\textbf{Problem.} Light of vacuum wavelength $\lambda = 1310\,\mathrm{nm}$ falls at normal incidence on a germanium layer of thickness $d = 1\,\mu\mathrm{m}$ on silicon. A power $P = 1\,\mu\mathrm{W}$ enters the layer at $z=0$, and the silicon begins at $z=d$. Compiled room-temperature values are $0.8\,\mathrm{eV}$ for the direct gap of germanium (Waroquiers 2013) and $1.12\,\mathrm{eV}$ for the fundamental gap of silicon (Wing 2021).

Model the layer with an assumed absorption coefficient $\alpha = 0.7\,\mu\mathrm{m}^{-1}$, uniform and independent of intensity; the numbers that depend on it belong to this model. The light makes a single pass, without scattering or reflection at $z=d$. Each photon absorbed in the layer creates one electron--hole pair at the point of absorption.

(a) Compare the photon energy with the two gaps.

(b) Find the generation profile, the absorbed fraction and the total generation rate.

(c) Derive and evaluate the mean depth $\bar z$ at which the pairs are generated.

(d) Find the limits of $\bar z$ for weak and strong absorption and compare them with (c).

\textbf{Solution.}

(a) The photon energy is
\begin{equation}
E = \frac{hc}{\lambda} = 0.946\,\mathrm{eV}.
\end{equation}
It lies above the direct gap of germanium and below the fundamental gap of silicon.

(b) Photons enter at the rate $\Phi_0 = P/E = 6.59\,\mathrm{ps}^{-1}$. A slice $\mathrm{d}z$ absorbs the fraction $\alpha\,\mathrm{d}z$ of those reaching it, so $\mathrm{d}\Phi/\mathrm{d}z = -\alpha\Phi$ and $\Phi(z) = \Phi_0 e^{-\alpha z}$. The number of pairs generated per unit time and unit depth is
\begin{equation}
g(z) = -\frac{\mathrm{d}\Phi}{\mathrm{d}z} = \alpha\Phi_0 e^{-\alpha z}, \qquad 0 \le z \le d .
\end{equation}
The total generation rate is
\begin{equation}
G = \int_0^d g(z)\,\mathrm{d}z = \Phi_0\left(1-e^{-\alpha d}\right).
\label{eq:total}
\end{equation}
With the optical thickness $u = \alpha d = 0.700$, the absorbed fraction is $1-e^{-u} = 0.503$, and $G = 3.32\,\mathrm{ps}^{-1}$.

(c) The probability density of the generation depth within the layer is $g(z)/G$. Integration by parts gives the first moment of $g$:
\begin{equation}
\begin{aligned}
\int_0^d z\,g(z)\,\mathrm{d}z
&= \Phi_0\left[-z e^{-\alpha z}\right]_0^d + \Phi_0\int_0^d e^{-\alpha z}\,\mathrm{d}z \\
&= \Phi_0\left(\frac{1-e^{-\alpha d}}{\alpha} - d\,e^{-\alpha d}\right).
\end{aligned}
\end{equation}
Division by Eq.~\eqref{eq:total} cancels $\Phi_0$, so the mean depth is independent of the power:
\begin{equation}
\boxed{\bar z = \frac{1}{\alpha} - \frac{d}{e^{\alpha d}-1}}
\label{eq:mean}
\end{equation}
Inserting the data gives
\begin{equation}
\bar z = 1.429\,\mu\mathrm{m} - 0.986\,\mu\mathrm{m} = 0.442\,\mu\mathrm{m},
\end{equation}
measured from the illuminated face.

(d) For weak absorption, $u \ll 1$, insert the series $1/(e^u-1) = 1/u - 1/2 + u/12 + O(u^3)$ into Eq.~\eqref{eq:mean}. The terms in $1/u$ cancel:
\begin{equation}
\bar z = d\left(\frac{1}{u} - \frac{1}{e^u-1}\right) = d\left(\frac12 - \frac{u}{12} + O(u^3)\right).
\label{eq:weak}
\end{equation}
Thus $\bar z \to d/2$ as $u \to 0$, where the generation becomes uniform across the layer.

For strong absorption, $u \gg 1$,
\begin{equation}
\alpha\bar z = 1 - \frac{u}{e^u-1} \longrightarrow 1 \qquad (u \to \infty),
\end{equation}
so $\bar z$ approaches the absorption length $1/\alpha$, independent of the thickness.

For the present layer, $1/\alpha$ is $3.23$ times the mean depth and exceeds the thickness itself. The weak-absorption limit $d/2 = 0.500\,\mu\mathrm{m}$ is too large by $13\,\%$. Keeping the term linear in $u$ in Eq.~\eqref{eq:weak} gives $0.4417\,\mu\mathrm{m}$, which is $0.11\,\%$ below the value $\bar z = 0.4421\,\mu\mathrm{m}$ from Eq.~\eqref{eq:mean}.

The full result for $\bar z$ is compared with its weak- and strong-absorption forms in the figure, as a function of the thickness $d$ at fixed $\alpha = 0.7\,\mu\mathrm{m}^{-1}$. The mean depth first rises as $d/2$ and then levels off toward $1/\alpha = 1.429\,\mu\mathrm{m}$, staying below both limits. Keeping the term linear in $u$ follows the full curve closely at the present $d = 1\,\mu\mathrm{m}$, but falls well below it once the layer is several absorption lengths thick.

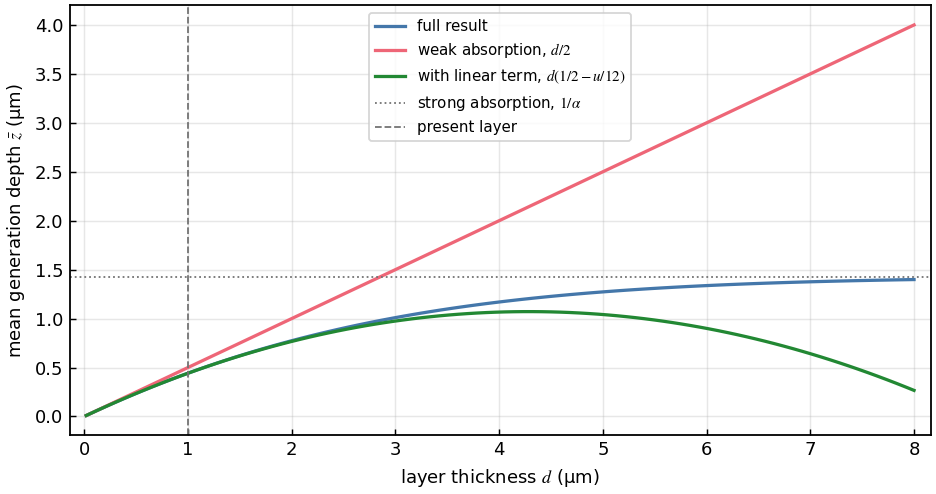

